CYLINDER RULE FOR THE FREE PATH AND THE IMPACT PARAMETER IN A RANDOM TARGET

A binary-collision calculation builds the trajectory of an ion from straight flights and two-body collisions. In a random target each step needs a flight length and a newly drawn collision partner. The cylinder rule ties the flight length L and the largest impact parameter pₘₐₓ to the atomic density N: a cylinder of length L and radius pₘₐₓ must hold one atom on average.

PREMISES AND CONVENTIONS

P1. Target. The atoms are of one species, are at rest, and are placed at random with uniform number density N. The number of atoms in a volume V has a Poisson distribution with mean NV, and the numbers in disjoint volumes are independent. The path considered meets no boundary of the target.

P2. Collisions. The ion moves in straight flights. The impact parameter p of an atom is its distance from the line of flight, and its azimuth φ is measured about that line. An atom ahead of the ion is a collision partner if p ≤ pₘₐₓ, where pₘₐₓ is a fixed cut-off. Atoms farther out have no effect. The collision takes place when the ion reaches the foot of the perpendicular from the atom to the line, and the next flight starts there. Path length is measured along the resulting polygon.

P3. No memory. After each collision the target ahead of the ion is a new sample of P1, independent of the earlier ones.

P4. Fixed-step scheme. The calculation replaces the target by the following procedure. The ion advances by a fixed length L. One partner is then placed in the plane normal to the flight at the end of the step. Its coordinates are drawn, independently of all other steps, with probability f(p, φ) dp dφ on 0 ≤ p ≤ pₘₐₓ and 0 ≤ φ < 2π.

The system defined by P1 to P3 is called the random target. A fixed-step scheme is called rate-equivalent to it if, for every region of p and φ, both give the same mean number of collisions per unit path. The symbols R, R′ and R″ denote independent random numbers uniform on (0, 1). Angle brackets denote the average over the impact parameter of one collision.

STATEMENT

(a) Cylinder rule. The fixed-step scheme is rate-equivalent to the random target if and only if

N L π pₘₐₓ² = 1   (1)

and the partner is distributed uniformly over the disc of radius pₘₐₓ:

f(p, φ) = p/(π pₘₐₓ²).   (2)

(b) Sampling. The distribution (2) is generated by

p = pₘₐₓ √R,   φ = 2πR′.   (3)

(c) Choice of the step. Equation (1) leaves one of the two lengths free. The choice L = N^(−1/3) gives

pₘₐₓ = N^(−1/3)/√π ≈ 0.564 N^(−1/3).   (4)

(d) Free path. In the random target the flight length x is independent of p and φ. Its probability density is

w(x) = (1/L) exp(−x/L),   (5)

with L given by (1). The fixed step is therefore the mean free path.

(e) Accumulated quantities. Let each collision contribute an amount g(p), with 0 < ⟨g²⟩ < ∞, and let G be the sum of the contributions along a path X = nL, where n is a positive integer. The function g is taken to be the same at every collision, so an ion energy on which it depends is held fixed. The random target and the rate-equivalent scheme give the same mean,

mean G = n⟨g⟩ = N X ∫ g(p) 2πp dp,   (6)

where the integral runs from 0 to pₘₐₓ. Their variances are

var G = n⟨g²⟩   (random target),
var G = n(⟨g²⟩ − ⟨g⟩²)   (fixed step).   (7)

PROOF

Step 1. The first collision in the random target

Use cylindrical coordinates x, p, φ about the line of flight, with x = 0 at the start of the flight. The volume element is p dp dφ dx. By P2, the first collision lies in this element when two conditions are met: the cylinder of radius pₘₐₓ between 0 and x is empty, and the element contains an atom.

The cylinder has volume π pₘₐₓ² x, so by P1 it is empty with probability exp(−Nπ pₘₐₓ² x). The element contains an atom with probability N p dp dφ dx, to first order in its volume. The two volumes are disjoint, so the probabilities multiply:

dP = exp(−Nπ pₘₐₓ² x) N p dp dφ dx.   (8)

Define the length λ = 1/(Nπ pₘₐₓ²). Substituting N = 1/(λπ pₘₐₓ²) turns (8) into a product of three factors:

dP = [(1/λ) exp(−x/λ) dx] · [2p dp/pₘₐₓ²] · [dφ/(2π)].   (9)

Each factor contains one variable and integrates to 1 over the range of that variable. Hence x, p and φ are independent, and the three brackets are their distributions. Integration by parts gives the mean flight length:

∫₀^∞ (x/λ) exp(−x/λ) dx = ∫₀^∞ exp(−x/λ) dx = λ.

Step 2. The collision rate in the random target

By P3, successive flights are independent and each obeys (9), whatever its direction. Events separated by independent exponential intervals of mean λ form a Poisson process of rate 1/λ. The number K of collisions on a path X therefore has a Poisson distribution whose mean and variance both equal X/λ.

The coordinates p and φ are independent of the flight lengths. The mean number of collisions per unit path in the element dp dφ is thus the total rate multiplied by the last two brackets of (9):

dν = (1/λ) · (2p dp/pₘₐₓ²) · dφ/(2π) = N p dp dφ.   (10)

The cut-off has cancelled. It sets the range of p over which (10) holds and leaves the rate within that range unchanged.

Step 3. Matching the fixed-step scheme

By P4 the scheme produces one collision per length L. Its mean number of collisions per unit path in dp dφ is f(p, φ) dp dφ/L. Rate equivalence requires this to equal (10) throughout the disc, so

f(p, φ) = N L p.   (11)

Because each step has one partner, f must integrate to 1. Integration over φ gives a factor 2π, and integration of p from 0 to pₘₐₓ gives pₘₐₓ²/2:

1 = N L · 2π · pₘₐₓ²/2 = N L π pₘₐₓ².

This is (1). Inserting NL = 1/(π pₘₐₓ²) into (11) gives (2). The area element of the disc is p dp dφ, so (2) assigns the constant probability 1/(π pₘₐₓ²) to unit area. Both conditions are therefore necessary.

Conversely, if (1) and (2) hold, then f/L = p/(Lπ pₘₐₓ²) = Np, which reproduces (10). The conditions are also sufficient, and (a) is proved.

Equation (1) states that L = λ. The first bracket of (9) then becomes (5), which proves (d).

The cylinder swept out in one step has the volume Lπ pₘₐₓ² = 1/N, the volume per atom. In the random target its occupation has a Poisson distribution of mean 1. It is empty with probability e⁻¹ = 0.368, holds one atom with the same probability, and holds two or more with probability 1 − 2e⁻¹ = 0.264. The fixed-step scheme replaces this fluctuating number by its mean.

Step 4. Drawing the impact parameter

Integrating (2) over φ gives the density 2p/pₘₐₓ² for p. For 0 ≤ q ≤ pₘₐₓ the cumulative probability is

Prob(p ≤ q) = q²/pₘₐₓ².

Now let p = pₘₐₓ √R. The square root is an increasing function, so p ≤ q is the same event as R ≤ q²/pₘₐₓ². Since R is uniform on (0, 1), this event has probability q²/pₘₐₓ². The two cumulative distributions coincide. The density (2) does not depend on φ, so the azimuth is uniform and independent of p, as is 2πR′. This proves (b).

It follows that the mean impact parameter is 2pₘₐₓ/3, and that any average over one collision can be written as

⟨g⟩ = ∫₀¹ g(pₘₐₓ √R) dR.

The square root is required. The linear draw p = pₘₐₓR has the density 1/pₘₐₓ, which is pₘₐₓ/(2p) times the required one. It gives too many collisions at every p below pₘₐₓ/2 and too few at every p above.

Step 5. Choosing the step

Let d = N^(−1/3) be the edge of a cube whose volume is the volume per atom. Setting L = d in (1) gives

π pₘₐₓ² = 1/(Nd) = N^(−2/3) = d².

The positive root is pₘₐₓ = d/√π, which proves (c). The cylinder then has the same height and the same base area as the cube.

The choice L = d is a convention, since Step 3 holds for every pair of lengths that satisfies (1). For any such pair, the rate of collisions with impact parameter below a value q ≤ pₘₐₓ is

(1/L) · q²/pₘₐₓ² = Nπq²,

which does not contain L. Shortening the step widens the disc and adds distant collisions, while the rate of the close ones stays the same.

Step 6. Mean and variance of an accumulated quantity

With the density of Step 4 and with (1),

⟨g⟩ = (1/(π pₘₐₓ²)) ∫ g(p) 2πp dp = N L ∫ g(p) 2πp dp,

both integrals running from 0 to pₘₐₓ.

In the fixed-step scheme the path X = nL contains n independent collisions. Means and variances of independent terms add, so G has the mean n⟨g⟩ and the variance n(⟨g²⟩ − ⟨g⟩²). With nL = X, the mean takes the form (6).

In the random target the number of collisions K has mean n and variance n, by Step 2. At given K, the sum G has the mean K⟨g⟩ and the variance K(⟨g²⟩ − ⟨g⟩²). Averaging the first expression over K gives n⟨g⟩ again. By the law of total variance, var G is the average of the conditional variance plus the variance of the conditional mean:

var G = n(⟨g²⟩ − ⟨g⟩²) + n⟨g⟩² = n⟨g²⟩.

This completes the proof of (e).

The fixed step removes the term n⟨g⟩², which comes from the fluctuation of the number of collisions. The fraction of the variance that is lost is

δ = ⟨g⟩²/⟨g²⟩ = N L (∫ g 2πp dp)² / ∫ g² 2πp dp.   (12)

If both integrals converge as pₘₐₓ → ∞, then δ tends to zero as L → 0 with (1) maintained.

At finite L the full variance is restored by drawing each flight length as x = −L ln R″. This length exceeds a value y when R″ < exp(−y/L), an event of probability exp(−y/L), so x has the density (5). Together with (3), this draw reproduces the whole distribution (9).

NUMERICAL ILLUSTRATION: Ar⁺ IN A SPUTTERED W FILM

Model

An Ar⁺ ion of energy E = 5 keV and mass M₁ = 39.95 amu moves in a sputtered tungsten film with atomic mass M₂ = 183.84 amu. The film is represented by a random target with the assumed density N = 60 nm⁻³. Collisions are classical, non-relativistic and elastic, and electronic energy loss is not included. The interaction is the model potential U(r) = C/r², with the assumed strength C = 7 eV nm². All results belong to this model and refer to the fixed energy E.

Energy transfer in one collision

The energy of the relative motion is Eᵣ = EM₂/(M₁ + M₂). Define b by b² = C/Eᵣ, so that U/Eᵣ = b²/r². The classical scattering integral for a central potential gives the deflection in the centre-of-mass frame,

θ = π − 2p ∫ dr/[r² √(1 − b²/r² − p²/r²)],

where r runs from the turning point r₀ = √(p² + b²) to infinity. The substitution z = r₀/r turns the integral into (1/r₀) ∫₀¹ dz/√(1 − z²) = π/(2r₀). Therefore

θ = π(1 − u),   u = p/√(p² + b²).   (13)

For an ion of speed v, the atom moves in the centre-of-mass frame with speed M₁v/(M₁ + M₂). The collision turns this velocity through θ, so the atom, initially at rest in the laboratory, recoils with speed 2M₁v sin(θ/2)/(M₁ + M₂). Its kinetic energy is

T = Tₘ sin²(θ/2) = Tₘ cos²(πu/2),   Tₘ = 4M₁M₂E/(M₁ + M₂)².   (14)

Mean energy loss

Take g = T in (6). The mean loss per unit path is ⟨T⟩/L = NS, where S = ∫ T 2πp dp is the stopping cross-section within the cut-off. From (13), p² = b²[1/(1 − u²) − 1], so 2p dp = b² d[1/(1 − u²)]. Integration by parts then gives

S = π b² Tₘ J(uₘ),
J(uₘ) = cos²(πuₘ/2)/(1 − uₘ²) − 1 + (π/2) ∫ sin(πu) du/(1 − u²),

where uₘ is the value of u at pₘₐₓ and the integral runs from 0 to uₘ. Write 1/(1 − u²) as half the sum of 1/(1 − u) and 1/(1 + u), and substitute t = π(1 − u) and t = π(1 + u) in the two parts. In terms of the sine integral Si(y) = ∫₀^y (sin t/t) dt,

J(u) = cos²(πu/2)/(1 − u²) − 1 + (π/4)[2 Si(π) − Si(π(1 − u)) − Si(π(1 + u))].   (15)

Removing the cut-off means uₘ → 1. The first term of (15) then vanishes, because its numerator has a double zero and its denominator a simple one. This leaves

J(1) = (π/4)[2 Si(π) − Si(2π)] − 1 = 0.795.

The cut-off thus omits the fraction 1 − J(uₘ)/J(1) of the mean energy loss.

Values

The choice (4) gives L = 0.255 nm and pₘₐₓ = 0.144 nm. The collision parameters are Eᵣ = 4.11 keV, b = 0.0413 nm and Tₘ = 2.93 keV. Equations (3), (13) and (14) convert four sample random numbers into collisions:

R | p (nm) | θ (rad) | T (eV)
0.01 | 0.0144 | 2.11 | 2210
0.1 | 0.0456 | 0.813 | 459
0.5 | 0.102 | 0.230 | 38.6
0.9 | 0.137 | 0.134 | 13.2

The next table compares the step L = d with the step L = d/4, for which (1) doubles the cut-off. The average ⟨T²⟩ needed in (12) is obtained by numerical integration over R.

Quantity | L = d | L = d/4
Step L (nm) | 0.255 | 0.0639
Cut-off pₘₐₓ (nm) | 0.144 | 0.288
Smallest transfer T(pₘₐₓ) (eV) | 10.8 | 0.738
Mean transfer per step ⟨T⟩ (eV) | 180 | 47.1
Mean loss per unit path NS (eV/nm) | 704 | 737
Omitted fraction of the mean loss (%) | 6.0 | 1.6
Lost fraction δ of the variance (%) | 17 | 4.7

Without a cut-off the mean loss is 749 eV/nm. The shorter step reduces both the omitted loss and δ, and takes four times as many collisions per unit path. Collisions with p < b, which transfer more than 578 eV, occur on average once in 1/(Nπb²) = 3.11 nm for either step. At L = d, replacing p = pₘₐₓ √R by the linear draw p = pₘₐₓR would raise the mean energy loss by a factor of 3.26.

How fast do the two errors of the fixed-step scheme fall as the step is shortened? The figure shows the lost fraction δ of the variance and the omitted fraction of the mean loss against L, for E = 5 keV and N = 60 nm⁻³, with pₘₐₓ adjusted to each step by (1). For short steps both fall nearly in proportion to L, and δ is the larger throughout, so the variance demands a shorter step than the mean for the same accuracy.

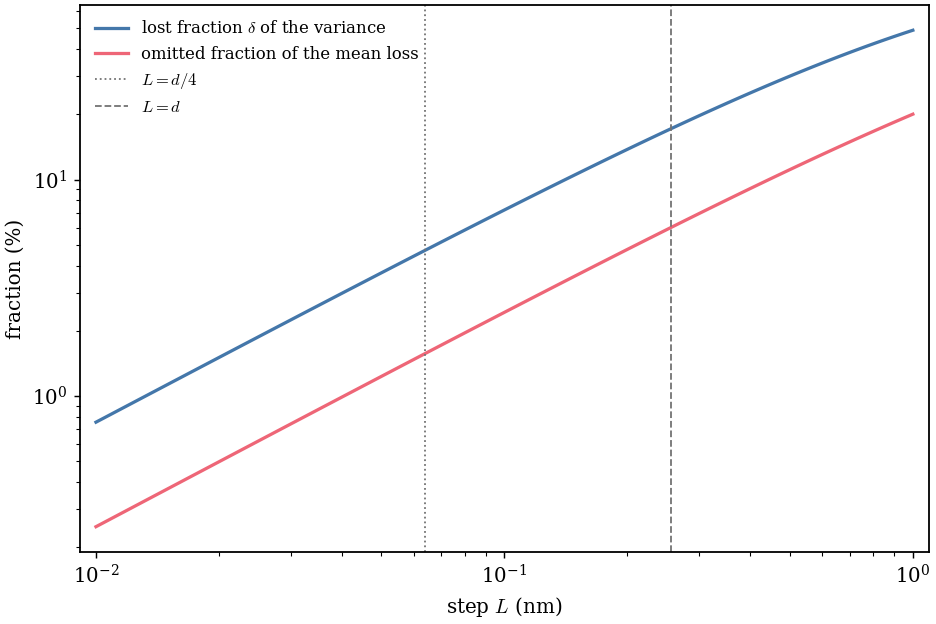

